\section*{Levels of an fcc $d$ band at $\Gamma$ and $X$}

\subsection*{Setting and required result}

A model fcc contact metal with cubic lattice constant $a$ carries five orthonormal $d$ orbitals on each atom, all with on-site energy $E_d$. Hopping joins nearest neighbours and is of two-centre form. The hopping integrals are $V_\sigma=(dd\sigma)$, $V_\pi=(dd\pi)$ and $V_\delta=(dd\delta)$, for orbitals whose angular momentum about the bond has magnitude 0, 1 and 2. Spin--orbit coupling and mixing with $s$ and $p$ orbitals are left out of the model.

The cubic axes are $x,y,z$, and the chosen $X$ point is $\mathbf k_X=(2\pi/a)(0,0,1)$. At $\Gamma$ the orbitals $xy,xz,yz$ (the $t_{2g}$ set) give $\Gamma_{25'}$, and $x^2-y^2$, $3z^2-r^2$ (the $e_g$ set) give $\Gamma_{12}$. At $X$ the labels are $X_3$ for $xy$, $X_5$ for the pair $xz,yz$, $X_2$ for $x^2-y^2$ and $X_1$ for $3z^2-r^2$. The levels to be derived are
\begin{equation}
\begin{array}{rcl}
E(\Gamma_{25'})&=&E_d+3V_\sigma+4V_\pi+5V_\delta,\\[2pt]
E(\Gamma_{12})&=&E_d+\frac32V_\sigma+6V_\pi+\frac92V_\delta,\\[2pt]
E(X_3)&=&E_d+3V_\sigma-4V_\pi-3V_\delta,\\[2pt]
E(X_5)&=&E_d-3V_\sigma-V_\delta,\\[2pt]
E(X_2)&=&E_d-\frac32V_\sigma+2V_\pi-\frac92V_\delta,\\[2pt]
E(X_1)&=&E_d+\frac12V_\sigma-6V_\pi+\frac32V_\delta.
\end{array}
\label{eq:levels}
\end{equation}

\subsection*{Bloch matrix and phases}

With Bloch sums of the orbitals as basis, the Hamiltonian is the five-by-five matrix
\begin{equation}
H(\mathbf k)=E_d\,\mathbf 1+\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,T(\mathbf n),
\qquad \mathbf n=\mathbf R/|\mathbf R| ,
\label{eq:bloch}
\end{equation}
where $\mathbf R$ runs over the twelve nearest neighbours and $T(\mathbf n)$ is the hopping matrix of a bond along $\mathbf n$. Four neighbours, $(a/2)(\pm1,\pm1,0)$, lie in the $xy$ plane. Four more lie in the $xz$ plane and four in the $yz$ plane.

At $\Gamma$ every phase factor is $1$. At $\mathbf k_X$ a neighbour in the $xy$ plane has $R_z=0$ and phase factor $1$. The other eight have $R_z=\pm a/2$ and phase factor $e^{\pm i\pi}=-1$. If $S_{xy}$, $S_{xz}$ and $S_{yz}$ are the sums of $T(\mathbf n)$ over the bonds of each plane, then
\begin{equation}
H(\Gamma)=E_d\mathbf 1+S_{xy}+S_{xz}+S_{yz},\qquad
H(X)=E_d\mathbf 1+S_{xy}-S_{xz}-S_{yz}.
\label{eq:planes}
\end{equation}
Both derivations start from Eq.~(\ref{eq:planes}). They differ in how they obtain the sums.

\subsection*{First derivation: resolving each orbital along the bonds}

\textbf{Step 1: off-diagonal elements.} The reflections $x\to-x$ and $y\to-y$ and the exchange $x\leftrightarrow y$ map the lattice onto itself and leave both $\Gamma$ and $\mathbf k_X$ unchanged, so $H$ commutes with them at both points. Under the first two operations $xy$ has parities $(-,-)$, $xz$ has $(-,+)$, $yz$ has $(+,-)$, and the two $e_g$ orbitals have $(+,+)$. The exchange separates the last two, since $3z^2-r^2$ is even and $x^2-y^2$ is odd. No two of the five orbitals share all their parities, so $H$ is diagonal in this basis and the diagonal elements are the levels.

\textbf{Step 2: weights on a bond.} Write the angular part of a $d$ orbital as $\hat{\mathbf r}^{T}Q\,\hat{\mathbf r}$ with $Q$ real, symmetric and traceless. The angular average of $\hat r_i\hat r_j\hat r_k\hat r_l$ is $(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})/15$. The overlap of two such orbitals is therefore proportional to $\mathrm{tr}(QQ')$, and the normalisation is $\mathrm{tr}\,Q^2=1$.

Take $z'$ along the bond. The $\sigma$ orbital then has the tensor $\mathrm{diag}(-1,-1,2)/\sqrt6$. Its overlap with $Q$ is $3Q_{z'z'}/\sqrt6$, because the trace of $Q$ vanishes. The two $\pi$ orbitals have overlaps $\sqrt2\,Q_{x'z'}$ and $\sqrt2\,Q_{y'z'}$. Squaring these amplitudes gives
\begin{equation}
w_\sigma=\tfrac32(\mathbf n^TQ\mathbf n)^2,\qquad
w_\pi=2\left[\,|Q\mathbf n|^2-(\mathbf n^TQ\mathbf n)^2\right],\qquad
w_\delta=1-w_\sigma-w_\pi .
\label{eq:weights}
\end{equation}
Two-centre hopping is symmetric about the bond, so it does not mix the $\sigma$, $\pi$ and $\delta$ parts. The diagonal element is $T_{QQ}=w_\sigma V_\sigma+w_\pi V_\pi+w_\delta V_\delta$.

\textbf{Step 3: evaluation.} The tensor of $xy$ has $Q_{xy}=Q_{yx}=1/\sqrt2$ and zeros elsewhere. Those of $x^2-y^2$ and $3z^2-r^2$ are $\mathrm{diag}(1,-1,0)/\sqrt2$ and $\mathrm{diag}(-1,-1,2)/\sqrt6$.

For $\mathbf n=(1,1,0)/\sqrt2$ the pairs $\left(|Q\mathbf n|^2,(\mathbf n^TQ\mathbf n)^2\right)$ are $(\frac12,\frac12)$, $(\frac12,0)$ and $(\frac16,\frac16)$ in this order. For $\mathbf n=(1,0,1)/\sqrt2$ they are $(\frac14,0)$, $(\frac14,\frac18)$ and $(\frac5{12},\frac1{24})$. Equation~(\ref{eq:weights}) then gives the weights $(w_\sigma,w_\pi,w_\delta)$:
\begin{equation}
\begin{array}{lcc}
\mbox{orbital} & \mbox{bond in } xy \mbox{ plane} & \mbox{bond in } xz \mbox{ or } yz \mbox{ plane}\\[3pt]
xy & (\frac34,\,0,\,\frac14) & (0,\,\frac12,\,\frac12)\\[3pt]
x^2-y^2 & (0,\,1,\,0) & (\frac3{16},\,\frac14,\,\frac9{16})\\[3pt]
3z^2-r^2 & (\frac14,\,0,\,\frac34) & (\frac1{16},\,\frac34,\,\frac3{16})
\end{array}
\label{eq:table}
\end{equation}
Reflections and the exchange $x\leftrightarrow y$ change each of these orbitals by a sign at most. The weights therefore hold for all bonds of the stated planes.

\textbf{Step 4: lattice sums.} Four bonds lie in the $xy$ plane and eight in the other two planes. For $xy$ the two groups contribute $3V_\sigma+V_\delta$ and $4V_\pi+4V_\delta$. Their sum gives $\Gamma_{25'}$ and their difference gives $X_3$:
\begin{equation}
\begin{array}{rcl}
E(\Gamma_{25'})-E_d&=&(3V_\sigma+V_\delta)+(4V_\pi+4V_\delta)=3V_\sigma+4V_\pi+5V_\delta,\\[2pt]
E(X_3)-E_d&=&(3V_\sigma+V_\delta)-(4V_\pi+4V_\delta)=3V_\sigma-4V_\pi-3V_\delta.
\end{array}
\end{equation}

For $x^2-y^2$ the groups contribute $4V_\pi$ and $\frac32V_\sigma+2V_\pi+\frac92V_\delta$. For $3z^2-r^2$ they contribute $V_\sigma+3V_\delta$ and $\frac12V_\sigma+6V_\pi+\frac32V_\delta$. Both sums equal $\frac32V_\sigma+6V_\pi+\frac92V_\delta$, which is $\Gamma_{12}$ with its twofold degeneracy. The differences are $X_2$ and $X_1$ of Eq.~(\ref{eq:levels}).

For $xz$, relabel the axes in the first row of Eq.~(\ref{eq:table}). The $xz$ plane contributes $3V_\sigma+V_\delta$, and the $xy$ and $yz$ planes contribute $2V_\pi+2V_\delta$ each. With the signs of Eq.~(\ref{eq:planes}),
\begin{equation}
E(X_5)-E_d=(2V_\pi+2V_\delta)-(3V_\sigma+V_\delta)-(2V_\pi+2V_\delta)=-3V_\sigma-V_\delta .
\end{equation}
The exchange $x\leftrightarrow y$ gives $yz$ the same energy. All levels of Eq.~(\ref{eq:levels}) are thereby obtained.

\subsection*{Second derivation: angular-momentum operators}

\textbf{Step 1: hopping as an operator.} Let $\mathbf L$ be the angular momentum in units of $\hbar$, acting in the space $l=2$, and let $L_n=\mathbf n\cdot\mathbf L$. Axial symmetry makes $T(\mathbf n)$ diagonal in the eigenvalue $m$ of $L_n$, and a mirror plane containing the bond makes the values for $m$ and $-m$ equal. $T(\mathbf n)$ is thus a function of $L_n^2$, whose eigenvalues are 0, 1 and 4. A quadratic polynomial in $L_n^2$ matches the three values:
\begin{equation}
T(\mathbf n)=V_\sigma+(V_\pi-V_\sigma)L_n^2+(V_\delta-4V_\pi+3V_\sigma)K_n,
\qquad K_n=\tfrac1{12}L_n^2(L_n^2-1).
\label{eq:operator}
\end{equation}
Here $K_n$ is 0 for $m=0,\pm1$ and 1 for $m=\pm2$. Insertion of $m=0,1,2$ returns $V_\sigma$, $V_\pi$ and $V_\delta$.

\textbf{Step 2: sums over the $xy$ plane.} Define $\Lambda=L_x^2+L_y^2=6-L_z^2$ and $B=L_xL_y+L_yL_x$. Two of the four bonds have $L_n^2=(\Lambda+B)/2$ and two have $L_n^2=(\Lambda-B)/2$. The terms linear in $B$ cancel in the sums:
\begin{equation}
\sum_{xy}L_n^2=2\Lambda,\qquad
\kappa\equiv\sum_{xy}K_n=\tfrac1{12}\left(\Lambda^2+B^2-2\Lambda\right).
\label{eq:kappa}
\end{equation}

\textbf{Step 3: the action of $B^2$.} With $L_\pm=L_x\pm iL_y$ one has $B=(L_+^2-L_-^2)/(2i)$. On the eigenstates $|m\rangle$ of $L_z$ the ladder rules give
\begin{equation}
\begin{array}{rcl}
B|0\rangle&=&-i\sqrt6\,\left(|2\rangle-|{-2}\rangle\right),\\[2pt]
B\left(|2\rangle-|{-2}\rangle\right)&=&2i\sqrt6\,|0\rangle,\\[2pt]
B\left(|2\rangle+|{-2}\rangle\right)&=&0,\\[2pt]
B|1\rangle=3i\,|{-1}\rangle,&&B|{-1}\rangle=-3i\,|1\rangle .
\end{array}
\end{equation}
The state $|0\rangle$ is $3z^2-r^2$. The difference of $|2\rangle$ and $|{-2}\rangle$ is $xy$ up to a factor, and their sum is $x^2-y^2$. The states $|{\pm1}\rangle$ span $xz$ and $yz$. Applying $B$ twice and using Eq.~(\ref{eq:kappa}) gives the eigenvalues
\begin{equation}
\begin{array}{lccc}
\mbox{orbital}&\Lambda&B^2&\kappa\\
xy&2&12&1\\
x^2-y^2&2&0&0\\
xz,\;yz&5&9&2\\
3z^2-r^2&6&12&3
\end{array}
\label{eq:eigen}
\end{equation}

\textbf{Step 4: sums over all bonds.} The three planes together give $\sum L_n^2=4\,\mathbf L^2=24$. The operator $\kappa_{\rm tot}=\sum K_n$ over all twelve bonds is invariant under the cubic group. The $t_{2g}$ and $e_g$ sets belong to different irreducible representations, so by Schur's lemma $\kappa_{\rm tot}$ is a number on each set.

A threefold rotation permutes the planes and maps each set onto itself. Each plane therefore contributes the same trace. From Eq.~(\ref{eq:eigen}) that trace is $1+2+2=5$ on $t_{2g}$ and $0+3=3$ on $e_g$. Three planes, divided by the dimension of the set, give
\begin{equation}
\kappa_{\rm tot}(t_{2g})=\frac{3\cdot5}{3}=5,\qquad
\kappa_{\rm tot}(e_g)=\frac{3\cdot3}{2}=\frac92 .
\end{equation}

\textbf{Step 5: levels.} At $\Gamma$, Eq.~(\ref{eq:operator}) sums to
\begin{equation}
E(\Gamma)-E_d=12V_\sigma+24(V_\pi-V_\sigma)+\kappa_{\rm tot}(V_\delta-4V_\pi+3V_\sigma).
\end{equation}
The value $\kappa_{\rm tot}=5$ gives $3V_\sigma+4V_\pi+5V_\delta$, and $\kappa_{\rm tot}=\frac92$ gives $\frac32V_\sigma+6V_\pi+\frac92V_\delta$.

At $X$ the combination $S_{xy}-S_{xz}-S_{yz}$ equals twice the $xy$-plane sum minus the total:
\begin{equation}
E(X)-E_d=-4V_\sigma+(4\Lambda-24)(V_\pi-V_\sigma)+(2\kappa-\kappa_{\rm tot})(V_\delta-4V_\pi+3V_\sigma).
\label{eq:xgeneral}
\end{equation}
For $xy$ the last two coefficients are $-16$ and $-3$, which gives $3V_\sigma-4V_\pi-3V_\delta$. For $xz$ and $yz$ they are $-4$ and $-1$, which gives $-3V_\sigma-V_\delta$. For $x^2-y^2$ they are $-16$ and $-\frac92$, and for $3z^2-r^2$ they are $0$ and $\frac32$. These give $X_2$ and $X_1$ of Eq.~(\ref{eq:levels}), which completes the second derivation.

\subsection*{What each route assumes}

\textbf{Common premises.} Both routes assume orthonormal $d$ orbitals, a single on-site energy, nearest-neighbour two-centre hopping on the fcc lattice, no spin--orbit coupling and no $s$ or $p$ admixture. Neither derivation of Eq.~(\ref{eq:levels}) uses the signs of the integrals or their dependence on distance.

\textbf{First route.} It assumes that the real cubic orbitals diagonalise $H$, which the reflection parities establish at $\Gamma$ and $X$. It then needs the squared amplitudes of each orbital on each type of bond.

\textbf{Second route.} It assumes that $T(\mathbf n)$ is a function of $L_n^2$, which follows from the axial and mirror symmetry of the two-centre form. It replaces the weights on the tilted bonds by cubic invariance and traces.

\subsection*{Splitting at $X$ and bandwidth}

Subtraction of two lines of Eq.~(\ref{eq:levels}) gives
\begin{equation}
\Delta\equiv E(X_5)-E(X_3)=-6V_\sigma+4V_\pi+2V_\delta .
\label{eq:delta}
\end{equation}
The bandwidth $W$ is the highest level minus the lowest over all $\mathbf k$. Both levels belong to the band, so $W\ge|\Delta|$.

For numbers, the model takes Harrison's $d$-state form with assumed coefficients in the ratio $-6:4:-1$:
\begin{equation}
V_\sigma=-6V_0,\quad V_\pi=4V_0,\quad V_\delta=-V_0,\qquad
V_0=\frac{15}{2\pi}\,\frac{\hbar^2r_d^3}{m_e d^5},\quad d=\frac a{\sqrt2}.
\label{eq:harrison}
\end{equation}
Here $m_e$ is the electron mass, $d$ the neighbour distance and $r_d$ the $d$-state radius. The assumed lengths are $r_d=$ 0.9 \AA\ and $a=$ 4 \AA. They give $V_0=$ 73.3 meV and the following levels.

\begin{center}
\begin{tabular}{lc}
level & $E-E_d$ (eV)\\
$X_3$ & −2.27\\
$X_1$ & −2.09\\
$\Gamma_{25'}$ & −0.513\\
$\Gamma_{12}$ & 0.769\\
$X_5$ & 1.39\\
$X_2$ & 1.58
\end{tabular}
\end{center}

Equation~(\ref{eq:delta}) becomes $\Delta=50V_0$, or 3.66 eV. The highest level at $X$ in this model is $X_2$, and
\begin{equation}
E(X_2)-E(X_3)=-\tfrac92V_\sigma+6V_\pi-\tfrac32V_\delta=\tfrac{21}{20}\,\Delta .
\end{equation}
The model's bandwidth is therefore at least 3.85 eV, and $\Delta$ sets its scale as a lower bound.

The reduced wave number $q$ in $\mathbf k=(2\pi/a)(0,0,q)$ runs from $\Gamma$ to $X$ in the figure, which shows the model's bands for $r_d=$ 0.9 \AA\ and $a=$ 4 \AA; on this line the bonds outside the $xy$ plane enter Eq.~(\ref{eq:bloch}) with the factor $\cos\pi q$. The $t_{2g}$ level splits into a falling $xy$ band and a rising $xz,yz$ pair, which end a distance $\Delta=$ 3.66 eV apart at $X$. The $x^2-y^2$ band stays above the others and ends at $X_2$, while the $3z^2-r^2$ band falls through the $xz,yz$ pair to $X_1$, just above $X_3$.

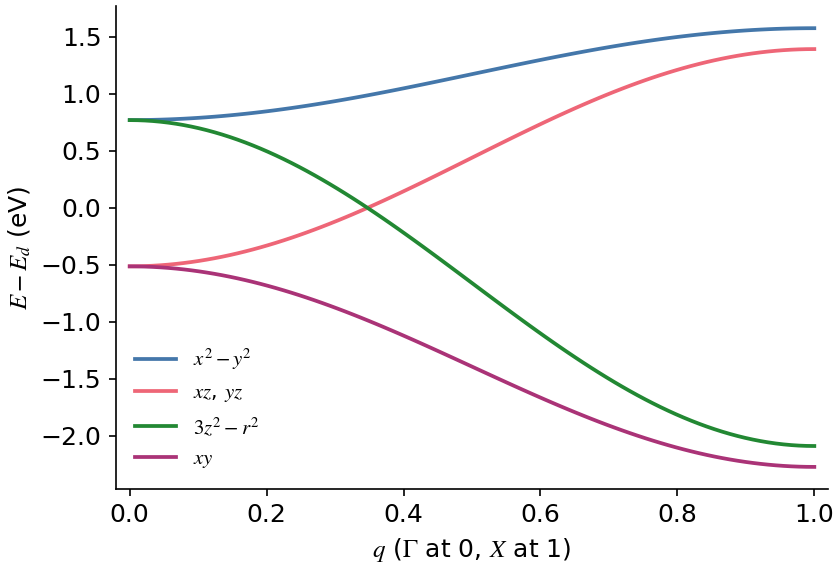

Let heating change $d$ while $r_d$ and the coefficients stay fixed. Since $\Delta\propto d^{-5}$, a linear expansion coefficient $\alpha_L$ gives
\begin{equation}
\frac1\Delta\frac{d\Delta}{dT}=-5\alpha_L .
\end{equation}
With the compiled value for palladium, $\alpha_L=$ 11.8 ppm/K at 293 K (Kaye and Laby Online, NPL), the model's relative rate is −59.0 ppm/K. For the assumed lengths, $\Delta$ changes by −0.216 meV/K.